# Choosing one curvature for several site counts

A localized scaling correction adds $\tfrac12\kappa f(1-f)$ to the energy of each site holding $f$ electrons. The aim is to bring the energy onto the straight line between the empty and the singly occupied site. The black curve shows the $\kappa$ that does this exactly at each $f$, for a hydrogen site in exchange-only local spin density. The orbital is optimized at half occupation and then kept frozen.

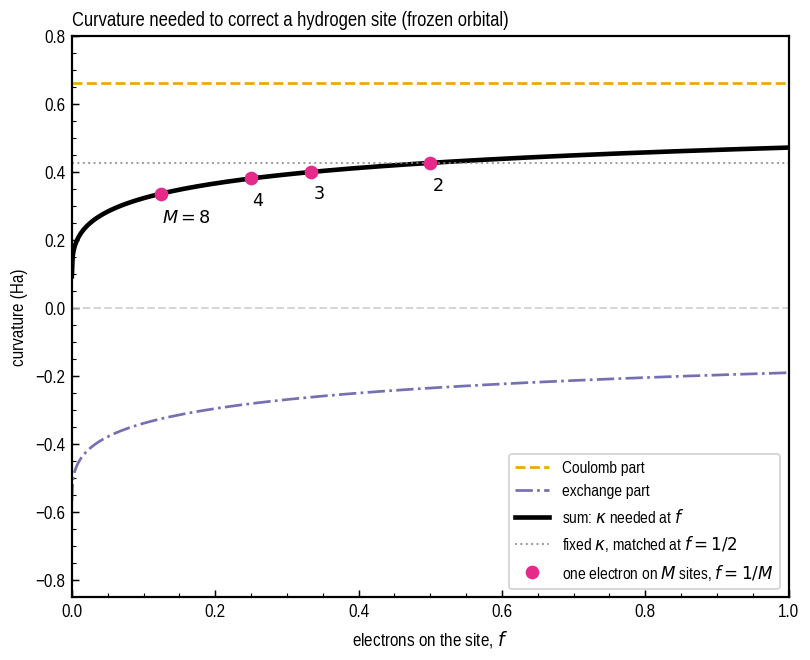

## Exercise

You must store a single $\kappa$ for one electron spread evenly over $M=2$, 3, 4 or 8 well-separated sites. Repulsion between sites is cancelled separately. The target is the parent functional's energy for the whole electron on one site, in the same frozen orbital.

1. Which $\kappa$ makes the largest absolute error in total energy over the four cases as small as possible? How large is that error?
2. You may now let either the Coulomb or the exchange part of $\kappa$ depend on $M$. Which do you choose?

## Solution

**1.** Each site holds $f=1/M$, so the $M$ sites together receive

$$M\cdot\tfrac12\kappa\,\tfrac1M\left(1-\tfrac1M\right)=\tfrac12\kappa\left(1-\tfrac1M\right).$$

If $\kappa_M$ is the height of the marker for $M$, the error is

$$\delta_M=\tfrac12\left(1-\tfrac1M\right)(\kappa-\kappa_M).$$

A vertical distance from a marker therefore costs more at large $M$: the prefactor is $1/4$ for $M=2$ and $7/16$ for $M=8$. Balance the highest and lowest markers, read as 0.43 and 0.34 Ha:

$$\tfrac14(0.43-\kappa)=\tfrac7{16}(\kappa-0.34),\qquad \kappa=\frac{4(0.43)+7(0.34)}{11}\approx0.37\ \text{Ha}.$$

Before rounding, $\kappa=0.373$ Ha, and both errors have magnitude 0.014 Ha, about 0.4 eV. The pair is undercorrected and the eight-site case overcorrected.

Now lay a ruler across the figure at this height. The markers for $M=3$ and 4 lie above it, but close enough that their weighted errors are smaller. The balance of the outer pair therefore settles the choice.

The dotted line, by contrast, is exact for $M=2$ but overcorrects $M=8$ by $\tfrac7{16}(0.43-0.34)\approx0.039$ Ha. The compromise cuts the worst error by nearly a factor of three, at the expense of the two-site case.

**2.** Choose exchange. The yellow line is flat because the Coulomb energy is quadratic in $f$, so one constant serves every $M$. All the variation in the black curve comes from the dash-dotted one: Dirac exchange scales as $f^{4/3}$, and the parabola that corrects it changes with $f$. Keep the Coulomb constant and take the exchange part at $f=1/M$; within this frozen-orbital model, all four errors then vanish.